# How can the density at the nucleus be computed without sampling a delta function?

**Question**

I want the electron density at the nucleus of H⁻ from a Monte Carlo calculation that draws configurations from $\psi^2$. The observable is $\delta^3(\mathbf r_i)$, and a sampled electron lands on the nucleus with probability zero, so I have nothing to average. The Hiller–Sucher–Feinberg identity is supposed to replace the delta function by an operator spread over all space:

$$\langle\delta^3(\mathbf r_i)\rangle=\frac1{2\pi}\left\langle\frac{\partial V}{\partial r_i}-\frac{\mathbf l_i^2}{r_i^3}\right\rangle .$$

How is this derived, and under what conditions? What is left of it when $\psi$ is a trial function instead of an eigenstate? Does the right-hand side have a finite variance, and what does it give for H⁻?

---

**Answer**

Multiply the Schrödinger equation by the radial derivative of $r_i\psi$ and integrate. The radial kinetic energy leaves a surface term at the nucleus, which is the contact density, and the other terms give the right-hand side. I will do this for a general $\psi$, so that the correction for a trial function comes out of the same steps.

## Premises and notation

Use Hartree atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$, with lengths in bohr radii $a_0$. Take $N$ nonrelativistic electrons and a point nucleus of charge $Z$ fixed at the origin:

$$H=-\frac12\sum_j\nabla_j^2+V,\qquad V=-\sum_j\frac Z{r_j}+\sum_{j<k}\frac1{r_{jk}} .\tag{1}$$

The potential is local, meaning that it acts by multiplication.

Let $\psi$ be real, normalised and continuous, with square-integrable second derivatives. Let $\psi$ and its gradient be bounded by a function that decays exponentially at large distances. These conditions allow cusps where two particles meet.

Single out electron 1. Write $r$ for its distance from the nucleus, $\Omega$ for its direction, and $X$ for all remaining coordinates, with spin sums included in $\int dX$. A prime means $\partial/\partial r$ at fixed $\Omega$ and $X$. The quantity wanted is

$$\langle\delta\rangle\equiv\langle\delta^3(\mathbf r_1)\rangle=\int dX\,\psi(\mathbf 0,X)^2 .$$

Since the electrons are identical, the number density at the nucleus is $\rho(0)=N\langle\delta\rangle$.

The angular momentum of electron 1 about the nucleus is $\mathbf l=-i\,\mathbf r\times\nabla_1$. In terms of the gradient $\nabla_\Omega$ on the unit sphere,

$$\int d\Omega\,f\,\mathbf l^2g=\int d\Omega\,\nabla_\Omega f\cdot\nabla_\Omega g,\qquad |\nabla_\Omega\psi|=|\mathbf r\times\nabla_1\psi|\le r\,|\nabla_1\psi| .$$

## Derivation

Put $u=r\psi$, so that the probability element is $u^2\,dr\,d\Omega\,dX$. The Laplacian is $\nabla_1^2\psi=u''/r-\mathbf l^2\psi/r^2$. For any constant $E$ it follows that

$$r(H-E)\psi=-\frac12u''+\frac{\mathbf l^2u}{2r^2}+Vu+(T_X-E)u ,\tag{2}$$

where $T_X=-\frac12\sum_{j\ge2}\nabla_j^2$. Multiply by $u'$ and integrate, and call the result the residual:

$$\mathcal R=\int dr\,d\Omega\,dX\;u'\,r(H-E)\psi=\int d^3r\,dX\left(\psi'+\frac\psi r\right)(H-E)\psi .\tag{3}$$

Now evaluate the four terms of (2) in turn. All surface terms at $r=\infty$ vanish by the exponential decay.

**1. Radial kinetic energy.** The integrand is a total derivative:

$$-\frac12\int_0^\infty u'u''\,dr=\frac14\,u'(0)^2 .$$

Because the gradient is bounded, $u'=\psi+r\psi'$ tends to $\psi(\mathbf 0,X)$ from every direction. The angular integral supplies $4\pi$, so this term contributes $\pi\langle\delta\rangle$.

**2. Centrifugal energy.** Define $A(r)=\int d\Omega\,dX\,|\nabla_\Omega u|^2$. Then $\int d\Omega\,dX\,u'\,\mathbf l^2u=A'/2$, and integration by parts gives

$$\int_0^\infty\frac{A'}{4r^2}\,dr=\left[\frac A{4r^2}\right]_0^\infty+\frac12\int_0^\infty\frac A{r^3}\,dr .$$

The bound $|\nabla_\Omega u|\le r^2|\nabla_1\psi|$ makes $A=O(r^4)$ at the origin. The surface term therefore vanishes and the last integral converges. That integral is $\langle\mathbf l^2/r^3\rangle$, so the contribution is $\frac12\langle\mathbf l^2/r^3\rangle$.

**3. Potential energy.** Locality enters here: since $V$ multiplies, $u'Vu=\frac12V(u^2)'$, and

$$\int_0^\infty Vuu'\,dr=\frac12\left[Vu^2\right]_0^\infty-\frac12\int_0^\infty V'u^2\,dr .$$

At the nucleus $Vu^2=O(r)$, so there is no surface term. Rays that pass through another electron form a set of measure zero. The derivative is

$$V'=\frac Z{r^2}+W',\qquad W=\sum_{j\ge2}\frac1{r_{1j}},\qquad W'=-\sum_{j\ge2}\frac{\hat{\mathbf r}\cdot(\mathbf r_1-\mathbf r_j)}{r_{1j}^3} .$$

Its inverse-square singularities are integrable in three dimensions. The contribution is $-\frac12\langle V'\rangle$.

**4. The other electrons and the constant.** Integration by parts in $X$ gives

$$\int dX\,u'(T_X-E)u=\frac{\partial}{\partial r}\int dX\left(\frac14\sum_{j\ge2}|\nabla_ju|^2-\frac E2u^2\right).$$

Both $u=r\psi$ and $\nabla_ju=r\nabla_j\psi$ vanish at $r=0$, so the radial integral is zero. In particular, $\mathcal R$ does not depend on $E$.

Adding the four contributions gives $\mathcal R=\pi\langle\delta\rangle+\frac12\langle\mathbf l^2/r^3\rangle-\frac12\langle V'\rangle$, or

$$\langle\delta\rangle=\langle D\rangle+\frac{\mathcal R}\pi,\qquad D\equiv\frac1{2\pi}\left(V'-\frac{\mathbf l^2}{r^3}\right).\tag{4}$$

If $\psi$ is an eigenstate, choose $E$ to be its eigenvalue. Then $(H-E)\psi=0$ and $\mathcal R=0$. Any electron could have been singled out, so

$$\boxed{\;\langle\delta^3(\mathbf r_i)\rangle=\frac1{2\pi}\left\langle\frac{\partial V}{\partial r_i}-\frac{\mathbf l_i^2}{r_i^3}\right\rangle\;}\tag{5}$$

This is the Hiller–Sucher–Feinberg identity. It holds for every bound eigenstate of (1), ground or excited, that meets the premises above.

## One-electron checks

For a hydrogenic 1s state, $\mathbf l^2\psi=0$ and $\langle r^{-2}\rangle=2Z^2$. The right-hand side of (5) is $Z\cdot2Z^2/2\pi=Z^3/\pi$, which is the square of $\sqrt{Z^3/\pi}\,e^{-Zr}$ at the origin.

For a 2p state, $\mathbf l^2$ has the eigenvalue 2, while $\langle r^{-2}\rangle=Z^2/12$ and $\langle r^{-3}\rangle=Z^3/24$. The two terms cancel, as (5) requires for an eigenstate that vanishes at the nucleus.

## What is left for a trial function

For a trial function the two sides of (5) differ by $\mathcal R/\pi$. To bound this gap, set $E=\langle H\rangle$ in (3). The norm of $(H-E)\psi$ is then $\sigma$, the standard deviation of the local energy $H\psi/\psi$ under $\psi^2$.

For the other factor in (3), use $u'^2=r^2\psi'^2+(r\psi^2)'$. The last term integrates to zero, so the squared norm of $\psi'+\psi/r$ equals that of $\psi'$. This is at most $2\langle T_1\rangle$, where $T_1=-\frac12\nabla_1^2$. The Cauchy–Schwarz inequality gives

$$\left|\langle\delta\rangle-\langle D\rangle\right|\le\frac{\sigma\sqrt{2\langle T_1\rangle}}\pi .\tag{6}$$

The two estimates thus approach each other as $\sigma\to0$ at bounded kinetic energy.

To see how far each lies from the eigenstate value, take one electron with $\psi\propto e^{-\zeta r}$ and $\zeta=Z(1+\eta)$. Then

$$\langle\delta\rangle=\frac{\zeta^3}\pi=\frac{Z^3}\pi(1+\eta)^3,\qquad\langle D\rangle=\frac{Z\zeta^2}\pi=\frac{Z^3}\pi(1+\eta)^2 .$$

Here $\sigma=\zeta|\zeta-Z|$ and $2\langle T_1\rangle=\zeta^2$, so (6) is an equality. To first order the relative errors are $3\eta$ and $2\eta$, while the relative gap is $\eta$. In this example $D$ reduces the error but leaves it of first order, and the gap is smaller than either error. The gap therefore cannot serve as an error bar.

When the trial function $\psi$ and the ground state $\psi_0$ are both nodeless, importance-sampled diffusion Monte Carlo draws from the mixed distribution $\psi\psi_0$. In the same example this weight is proportional to $e^{-(Z+\zeta)r}$, and the average of $Z/2\pi r^2$ over it is $(Z^3/\pi)(1+\eta/2)^2$. A mixed average thus keeps a first-order error as well: (5) is a statement about the distribution $\psi_0^2$.

## An estimator with finite variance

For this section assume in addition that the spatial function $\psi$ is positive and that $\mathbf g=\nabla_1\ln\psi$ is bounded. Write $g_r=\hat{\mathbf r}\cdot\mathbf g$. By step 2, $\langle\mathbf l^2/r^3\rangle$ is the average of $|\mathbf r\times\mathbf g|^2/r^3$ over $\psi^2$. Hence $\langle D\rangle$ is the average of

$$D_L=\frac1{2\pi}\left(\frac Z{r^2}+W'-\frac{|\mathbf r\times\mathbf g|^2}{r^3}\right),\tag{7}$$

to which every sampled configuration contributes.

As $r\to0$ at fixed $X$, the term $W'$ stays finite and the last term is bounded by $|\mathbf g|^2/r$, so $Z/r^2$ dominates. The second moment of $D_L$ then contains $\int_0 r^{-4}\,r^2\,dr$, which diverges. **The estimator (7) has a finite mean and an infinite variance.**

Two more radial integrations by parts remove the inverse squares. Their surface terms vanish because $r\psi^2$ and $Wu^2$ vanish at the origin:

$$\left\langle\frac1{r^2}\right\rangle=\int dr\,d\Omega\,dX\,\psi^2=-2\left\langle\frac{g_r}r\right\rangle,$$

$$\langle W'\rangle=-2\int dr\,d\Omega\,dX\,Wuu'=-2\left\langle W\left(\frac1r+g_r\right)\right\rangle .$$

Neither step uses the Schrödinger equation. So for trial functions and eigenstates alike, $\langle D\rangle$ is also the average of

$$\tilde D_L=-\frac1\pi\left[\frac{Zg_r}r+W\left(\frac1r+g_r\right)\right]-\frac{|\mathbf r\times\mathbf g|^2}{2\pi r^3} .\tag{8}$$

Each term is bounded by a constant times $1/r$, $1/r_{1j}$ or $1/(r\,r_{1j})$. Their squares are locally integrable, since $\mathbf r_1$ and $\mathbf r_1-\mathbf r_j$ are independent three-dimensional variables. The variance of (8) is therefore finite. For the hydrogenic 1s state, $\tilde D_L=Z^2/\pi r$, whose mean and standard deviation both equal $Z^3/\pi$.

## The density at the nucleus of H⁻

Set $N=2$ and $Z=1$. With normalised orbitals $\phi_p=\sqrt{p^3/\pi}\,e^{-pr}$, assume the spin-singlet trial function

$$\psi=\frac{\phi_a(r_1)\phi_b(r_2)+\phi_b(r_1)\phi_a(r_2)}{\sqrt{2(1+S^2)}},\qquad S=\frac{(ab)^{3/2}}{m^3},\qquad m=\frac{a+b}2 .$$

It is positive, $|\mathbf g|$ is bounded by the larger exponent, and $\mathbf l^2\psi=0$ because no angle appears. With $n_p=\phi_p^2$ we have $\phi_a\phi_b=S\,n_m$, so

$$\psi^2=\frac{n_a(r_1)n_b(r_2)+n_b(r_1)n_a(r_2)+2S^2n_m(r_1)n_m(r_2)}{2(1+S^2)} .$$

The density $n_p$ has $n_p(0)=p^3/\pi$, $\langle r^{-1}\rangle=p$ and $\langle r^{-2}\rangle=2p^2$. By Gauss's law, averaging $1/r_{12}$ over electron 2 in the density $n_q$ gives $U_q(r)=[1-(1+qr)e^{-2qr}]/r$. Integrating over electron 1 yields

$$\int n_pU_q\,d^3r=\frac{pq\,(p^2+3pq+q^2)}{(p+q)^3},\qquad\int n_pU_q'\,d^3r=-\frac{2p^2q^3}{(p+q)^3} .$$

Summing over the three products in $\psi^2$ gives the two estimates:

$$\langle\delta\rangle=\frac{a^3+b^3+2S^2m^3}{2\pi(1+S^2)},\tag{9}$$

$$\langle D\rangle=\frac{Z\,(a^2+b^2+2S^2m^2)-\frac14\left(a^2b^2/m^2+S^2m^2\right)}{2\pi(1+S^2)} .\tag{10}$$

To fix the exponents, minimise the energy. Write $a=m(1+t)$ and $b=m(1-t)$, so that $S^2=(1-t^2)^3$. The integrals above, together with $\int\nabla\phi_a\cdot\nabla\phi_b\,d^3r=abS$, give $\langle H\rangle=m^2\tau-mv$, where

$$\tau=\frac{1+t^2+(1-t^2)^4}{1+S^2},\qquad v=2Z-\frac{(1-t^2)(5-t^2)+5S^2}{8(1+S^2)} .$$

The minimum over $m$ lies at $m=v/2\tau$ and equals $-v^2/4\tau$. Minimising this numerically gives $t=$ 0.5717. The table compares that optimum with equal exponents, $t=0$, in atomic units. Its last column comes from integrating the definition (3), independently of (9) and (10).

| Trial function | $a$ | $b$ | $\langle H\rangle$ | $\langle\delta\rangle$ | $\langle D\rangle$ | $\mathcal R/\pi$ |
|---|---|---|---|---|---|---|
| $t=0$ | 0.6875 | 0.6875 | -0.4727 | 0.10344 | 0.13164 | -0.02821 |
| optimal $t$ | 1.0392 | 0.2832 | -0.5133 | 0.16116 | 0.16391 | -0.00276 |

In both rows $\langle\delta\rangle-\langle D\rangle=\mathcal R/\pi$, as (4) requires. Freeing $t$ takes the energy below $-\frac12$, the threshold for a hydrogen atom plus a free electron, and shrinks the gap from 21% to 1.7% of $\langle D\rangle$.

The two estimates cross at $t=$ 0.64, a little beyond the energy minimum at $t=$ 0.57. The figure shows (9) and (10) for $Z=1$, with $m=v/2\tau$ at each $t$, so the difference between the curves is $\mathcal R/\pi$. The trial function at the crossing is not an eigenstate, so agreement between $\langle\delta\rangle$ and $\langle D\rangle$ does not show that either is exact.

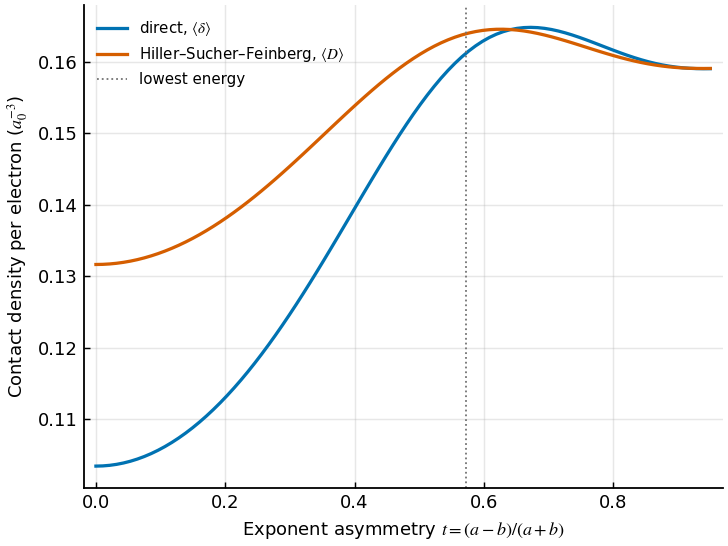

For the optimised trial function, direct evaluation at the nucleus gives $\rho(0)=2\langle\delta\rangle=$ 0.3223 $a_0^{-3}$. The Hiller–Sucher–Feinberg estimate for the same function, to which a variational Monte Carlo average of $2\tilde D_L$ converges, is $2\langle D\rangle=$ **0.3278** $a_0^{-3}$, or 2.21 electrons per cubic ångström.